\section*{Ionisation temperature of an uncompensated semiconductor}

\subsection*{Statement}

A semiconductor contains $N_d$ donors per unit volume and no acceptors. All donors have the same level $E_D$, which lies at the depth $E_d=E_c-E_D>0$ below the conduction band edge $E_c$. The ionisation temperature $T_s$ is defined here as the temperature at which the Fermi level $E_F$ coincides with $E_D$. Under the premises listed below, this coincidence occurs when the electron density is
\begin{equation}
n(T_s)=\frac{N_d}{1+g},
\label{eq:density}
\end{equation}
and it occurs at one temperature, given by
\begin{equation}
\frac{E_d}{kT_s}=\frac32\,W\!\left(\frac23\left[\frac{(1+g)N_0}{N_d}\right]^{2/3}\right),
\qquad N_0=N_c(E_d/k).
\label{eq:closed}
\end{equation}
An equivalent implicit form is
\begin{equation}
kT_s=\frac{E_d}{\ln\left[(1+g)N_c(T_s)/N_d\right]}.
\label{eq:implicit}
\end{equation}

Here $k$ is the Boltzmann constant and $g$ is the number of microstates of a neutral donor divided by that of an ionised donor. The function $N_c(T)$ is the effective density of states of the conduction band, and $N_0$ is its value at the temperature $E_d/k$. For a positive argument $z$, $W(z)$ denotes the positive solution $w$ of $we^w=z$, which is the principal branch of the Lambert function.

The Fermi level lies above $E_D$ for $T<T_s$ and below $E_D$ for $T>T_s$. At $T_s$ the ionised fraction of the donors is $1/(1+g)$. The temperature $T_f$ at which any prescribed fraction $f$ is ionised, with $0<f<1$, follows from
\begin{equation}
\frac{E_d}{kT_f}=\frac32\,W\!\left(\frac23\left[\frac{(1-f)N_0}{g f^2N_d}\right]^{2/3}\right).
\label{eq:fraction}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item The semiconductor is uniform and in thermal equilibrium. The donors are independent of one another. Each is either ionised, with charge $+e$, or neutral, with one bound electron of energy $E_D$. Excited states of the neutral donor and states with two bound electrons are left out.
\item The conduction band is parabolic, with the density of states per unit volume and energy
\begin{equation}
D(E)=\frac{1}{2\pi^2}\left(\frac{2m_d}{\hbar^2}\right)^{3/2}\sqrt{E-E_c},
\qquad E>E_c .
\label{eq:dos}
\end{equation}
The prefactor includes both spin directions, and the density-of-states mass $m_d$ accounts for all equivalent band minima.
\item The occupation of the band states is given by the Boltzmann factor $e^{-(E-E_F)/kT}$.
\item Holes are left out of the charge balance, so that $n=N_d^+$, where $N_d^+$ is the density of ionised donors.
\item The quantities $E_d$, $g$ and $m_d$ do not depend on temperature.
\end{enumerate}

The effects of premises 3 and 4 are evaluated after the proof.

\subsection*{Proof}

\paragraph{Step 1: occupation of the donors.}
In the grand canonical ensemble a microstate with $N$ electrons and energy $E$ has the weight $e^{-(E-NE_F)/kT}$. Let the ionised donor have one microstate and let its energy be zero. The neutral donor then has $g$ microstates, each with one electron and energy $E_D$. If the ionised state is itself degenerate, its degeneracy is a common factor that cancels from the probabilities, and $g$ remains the ratio of the two degeneracies. With the abbreviation
\begin{equation}
y=\exp\left(\frac{E_F-E_D}{kT}\right)
\label{eq:y}
\end{equation}
the sum of the weights is $1+gy$. The ionised state contributes the term 1 to this sum, so
\begin{equation}
N_d^+=\frac{N_d}{1+gy}.
\label{eq:ionised}
\end{equation}
The Fermi level coincides with the donor level if and only if $y=1$.

\paragraph{Step 2: electrons in the band.}
Premises 2 and 3 give
\begin{equation}
n=\int_{E_c}^{\infty}D(E)\,e^{-(E-E_F)/kT}\,dE .
\end{equation}
The substitution $E=E_c+kT\,v$ separates the dependence on $E_F$ from the integral:
\begin{equation}
n=\frac{1}{2\pi^2}\left(\frac{2m_dkT}{\hbar^2}\right)^{3/2}
e^{-(E_c-E_F)/kT}\int_0^\infty\sqrt v\,e^{-v}\,dv .
\end{equation}
The integral is $\Gamma(3/2)=\sqrt\pi/2$. Collecting the factors yields
\begin{equation}
n=N_c(T)\,e^{-(E_c-E_F)/kT},\qquad
N_c(T)=2\left(\frac{m_dkT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:nc}
\end{equation}
Since $m_d$ is independent of temperature, $N_c$ is proportional to $T^{3/2}$. Expressed through its value at $T=E_d/k$, it reads
\begin{equation}
N_c(T)=N_0\left(\frac{kT}{E_d}\right)^{3/2},\qquad
N_0=2\left(\frac{m_dE_d}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:scale}
\end{equation}

\paragraph{Step 3: charge balance.}
Define the density that the band would hold with the Fermi level at the donor level,
\begin{equation}
n_1(T)=N_c(T)\,e^{-E_d/kT}.
\label{eq:n1}
\end{equation}
Because $E_c-E_F=E_d-(E_F-E_D)$, equation (\ref{eq:nc}) becomes $n=n_1y$. Inserting this and equation (\ref{eq:ionised}) into $n=N_d^+$ gives
\begin{equation}
y(1+gy)=\frac{N_d}{n_1(T)} .
\label{eq:balance}
\end{equation}
This is a quadratic equation for $y$. The product of its roots is negative, so it has one positive root,
\begin{equation}
y=\frac{1}{2g}\left(\sqrt{1+\frac{4gN_d}{n_1}}-1\right).
\label{eq:root}
\end{equation}
Multiplication by $n_1$ gives the electron density at any temperature.

\paragraph{Step 4: the crossing and its direction.}
Charge balance and equation (\ref{eq:ionised}) together state that $n=N_d/(1+gy)$. The right-hand side decreases strictly with $y$. It therefore equals $N_d/(1+g)$ if and only if $y=1$, which proves equation (\ref{eq:density}) as the condition for the crossing.

It remains to show that the crossing occurs once. Both factors of $n_1$ in equation (\ref{eq:n1}) increase strictly with temperature. Their product tends to zero for $T\to0$ and grows without bound for $T\to\infty$. The right-hand side of equation (\ref{eq:balance}) hence falls strictly from infinity to zero. Its left-hand side increases strictly with $y$ for $y>0$, so $y$ itself falls strictly from infinity to zero as the temperature rises. It passes the value 1 at a single temperature $T_s$. For $T<T_s$ one has $y>1$ and $E_F>E_D$; for $T>T_s$ one has $y<1$ and $E_F<E_D$. The ionised fraction $1/(1+gy)$ rises strictly with temperature and passes $1/(1+g)$ at $T_s$.

The starting point of the Fermi level follows from the logarithm of equation (\ref{eq:balance}), multiplied by $kT$:
\begin{equation}
kT\ln y+kT\ln(1+gy)=E_d+kT\ln\frac{N_d}{N_c(T)} .
\end{equation}
For $T\to0$ the last term vanishes, because $T\ln T\to0$. As $y\to\infty$, the difference $\ln(1+gy)-\ln y$ tends to $\ln g$, and $kT$ times this difference also vanishes. The left-hand side thus approaches $2kT\ln y=2(E_F-E_D)$, so
\begin{equation}
\lim_{T\to0}(E_F-E_D)=\frac{E_d}{2}.
\label{eq:zero}
\end{equation}
The Fermi level starts midway between the donor level and the band edge and must descend through the donor level on heating.

\paragraph{Step 5: the closed form.}
At the crossing, $y=1$ reduces equation (\ref{eq:balance}) to
\begin{equation}
N_c(T_s)\,e^{-E_d/kT_s}=\frac{N_d}{1+g}.
\label{eq:cross}
\end{equation}
Solving for the exponent gives equation (\ref{eq:implicit}). The logarithm there is positive, since it equals $E_d/kT_s$. The temperature still stands on both sides through $N_c(T_s)$.

To isolate it, put $x=E_d/kT_s$ and use equation (\ref{eq:scale}), which gives $N_c(T_s)=N_0x^{-3/2}$. Equation (\ref{eq:cross}) then becomes
\begin{equation}
x^{3/2}e^x=r,\qquad r=\frac{(1+g)N_0}{N_d}.
\label{eq:scaled}
\end{equation}
Both sides are positive, so raising them to the power $2/3$ is reversible:
\begin{equation}
x\,e^{2x/3}=r^{2/3}.
\end{equation}
Multiplication by $2/3$ makes the prefactor equal to the exponent,
\begin{equation}
\frac{2x}{3}\,e^{2x/3}=\frac23\,r^{2/3}.
\end{equation}
This is the defining equation of the Lambert function for $w=2x/3$. The function $we^w$ increases strictly from zero to infinity for $w>0$, so there is one positive solution,
\begin{equation}
x=\frac32\,W\!\left(\frac23\,r^{2/3}\right).
\end{equation}
Restoring $x=E_d/kT_s$ and the definition of $r$ gives equation (\ref{eq:closed}).

\paragraph{Step 6: other ionised fractions.}
If the fraction $f$ is ionised, equation (\ref{eq:ionised}) gives $f=1/(1+gy)$, hence $y=(1-f)/(gf)$. The electron density is $n=fN_d$, and $n_1=n/y$ becomes
\begin{equation}
N_c(T_f)\,e^{-E_d/kT_f}=\frac{gf^2N_d}{1-f}.
\label{eq:fcross}
\end{equation}
This has the form of equation (\ref{eq:cross}), with $N_d/(1+g)$ replaced by $gf^2N_d/(1-f)$. Step 5 applies with $r$ replaced by $(1-f)N_0/(gf^2N_d)$, which proves equation (\ref{eq:fraction}). For $f=1/(1+g)$ the factor $(1-f)/(gf^2)$ equals $1+g$, and equation (\ref{eq:closed}) is recovered. $\square$

\subsection*{Dependence on the parameters}

The logarithm of equation (\ref{eq:scaled}) is
\begin{equation}
x+\frac32\ln x=\ln\frac{(1+g)N_0}{N_d}.
\label{eq:log}
\end{equation}
Differentiation with respect to $\ln N_d$ at fixed $E_d$, $g$ and $m_d$ gives $(x+3/2)\,d\ln x=-d\ln N_d$. Since $T_s$ is proportional to $1/x$ at fixed $E_d$,
\begin{equation}
\frac{\partial\ln T_s}{\partial\ln N_d}=\frac{1}{x+3/2}.
\label{eq:slope}
\end{equation}
Heavier doping therefore raises the crossing temperature. The exponent is below $2/3$ because $x$ is positive.

For a change of $E_d$, equation (\ref{eq:scale}) contributes $d\ln N_0=(3/2)\,d\ln E_d$, and equation (\ref{eq:log}) gives $d\ln x=(3/2)\,d\ln E_d/(x+3/2)$. With $T_s=E_d/(kx)$ the result is
\begin{equation}
\frac{\partial\ln T_s}{\partial\ln E_d}=\frac{x}{x+3/2}.
\label{eq:depth}
\end{equation}
The mass enters through $N_0\propto m_d^{3/2}$, so that
\begin{equation}
\frac{\partial\ln T_s}{\partial\ln m_d}=-\frac{3/2}{x+3/2}.
\label{eq:mass}
\end{equation}
A larger density of states lowers the crossing temperature.

\subsection*{Effect of the two simplifications}

\paragraph{Fermi--Dirac occupation of the band.}
If the Boltzmann factor in premise 3 is replaced by the Fermi--Dirac function, the density with the Fermi level at $E_D$ is $N_cF(-x)$, where $x=E_d/kT$ and
\begin{equation}
F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt v\,dv}{e^{v-\eta}+1}.
\end{equation}
Put $t=e^{\eta-v}$. The integrand contains the factor $t/(1+t)$, which for $t>0$ lies between $t-t^2$ and $t$. Integration of these bounds at $\eta=-x$ gives
\begin{equation}
0<1-e^{x}F(-x)<2^{-3/2}e^{-x}.
\label{eq:bound}
\end{equation}
The donor occupation of step 1 is unchanged, and the crossing condition becomes
\begin{equation}
N_0\,x^{-3/2}F(-x)=\frac{N_d}{1+g}.
\label{eq:fd}
\end{equation}
Its left-hand side decreases strictly with $x$ and is smaller than the Boltzmann expression at the same $x$. Its solution $x$ is therefore smaller, and the corresponding crossing temperature $T_s^{\mathrm{FD}}$ is higher than $T_s$.

\paragraph{Holes.}
Let the band gap be $E_g$ and let the hole density be $p=N_v\,e^{-(E_F-E_v)/kT}$, with the valence band edge $E_v=E_c-E_g$ and an effective density of states $N_v$ of the same form as $N_c$, with a temperature-independent hole mass $m_h$. Dividing by equation (\ref{eq:nc}) and inserting $E_F=E_c-E_d+kT\ln y$ gives
\begin{equation}
\frac pn=\left(\frac{m_h}{m_d}\right)^{3/2}\frac{e^{-(E_g-2E_d)/kT}}{y^2}.
\label{eq:holes}
\end{equation}
With $y$ taken from equation (\ref{eq:root}), this ratio is an upper bound. Adding positive holes to the charge balance raises the Fermi level, which increases $n$ and decreases $p$. For $E_g>2E_d$ and a temperature-independent gap the bound rises with temperature, because the exponential grows and $y$ falls.

\subsection*{Illustration: phosphorus-doped silicon at two concentrations}

Consider a model of silicon doped with phosphorus at 10¹⁵ and 10¹⁷ $\mathrm{cm^{-3}}$. The assumed parameters are a donor depth $E_d=$ 45 meV, a degeneracy ratio $g=$ 2 for the two spin states of one bound orbital, and a density-of-states mass $m_d=$ 1.1 $m_e$, where $m_e$ is the free-electron mass. The same parameters are used at both concentrations. The resulting temperatures are those of the model.

The reference temperature is $E_d/k=$ 522 K, and equation (\ref{eq:scale}) gives $N_0=$ 6.65 × 10¹⁹ $\mathrm{cm^{-3}}$. For the lower concentration the successive steps are
\begin{itemize}
\item $r=(1+g)N_0/N_d=$ 1.99 × 10⁵;
\item argument of the Lambert function, $(2/3)r^{2/3}=$ 2280;
\item value of the Lambert function, $W=$ 5.95;
\item $E_d/kT_s=(3/2)W=$ 8.92, hence $T_s=$ 58.5 K.
\end{itemize}
The table gives the results for both concentrations, including the temperatures of half and nine-tenths ionisation from equation (\ref{eq:fraction}).

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Lower $N_d$ & Higher $N_d$ \\
\hline
$N_d$ ($\mathrm{cm^{-3}}$) & 10¹⁵ & 10¹⁷ \\
$E_d/kT_s$ & 8.92 & 5.14 \\
$T_s$ (K) & 58.5 & 102 \\
$N_c(T_s)$ ($\mathrm{cm^{-3}}$) & 2.50 × 10¹⁸ & 5.70 × 10¹⁸ \\
$n(T_s)$ ($\mathrm{cm^{-3}}$) & 3.33 × 10¹⁴ & 3.33 × 10¹⁶ \\
$T_f$ for $f=1/2$ (K) & 65.4 & 121 \\
$T_f$ for $f=9/10$ (K) & 91.5 & 218 \\
$\partial\ln T_s/\partial\ln N_d$ & 0.0960 & 0.151 \\
\hline
\end{tabular}
\end{center}

A hundredfold increase of the donor concentration raises $T_s$ by a factor of 1.73. At $T_s$ one third of the donors are ionised in both cases.

On heating, the Fermi level falls through the donor level once at each concentration, and the crossing lies at a higher temperature for the heavier doping. The curves show $E_F-E_D=kT\ln y$ with $y$ from equation (\ref{eq:root}), for fixed $E_d=$ 45 meV, $g=$ 2 and $m_d=$ 1.1 $m_e$.

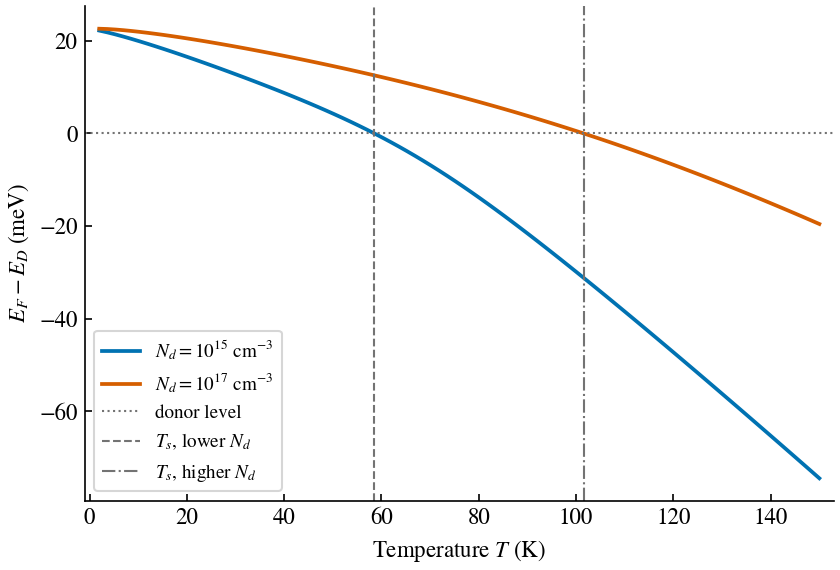

Solving equation (\ref{eq:fd}) numerically raises $T_s$ by 2.7 × 10⁻⁴ K at the lower concentration and by 0.032 K at the higher one.

For the holes, take the compiled silicon gap of 1.12 eV at 300 K (listed by Wing, 2021), assumed to hold at the temperatures of the table, and an assumed hole mass $m_h=$ 0.8 $m_e$. The bound (\ref{eq:holes}) is largest for each concentration at the highest temperature listed, that of $f=9/10$. The larger of the two values is $p/n=$ 2.7 × 10⁻²², reached at the higher concentration. In this model the crossing temperatures at the two concentrations are thus $T_s=$ 58.5 K and 102 K.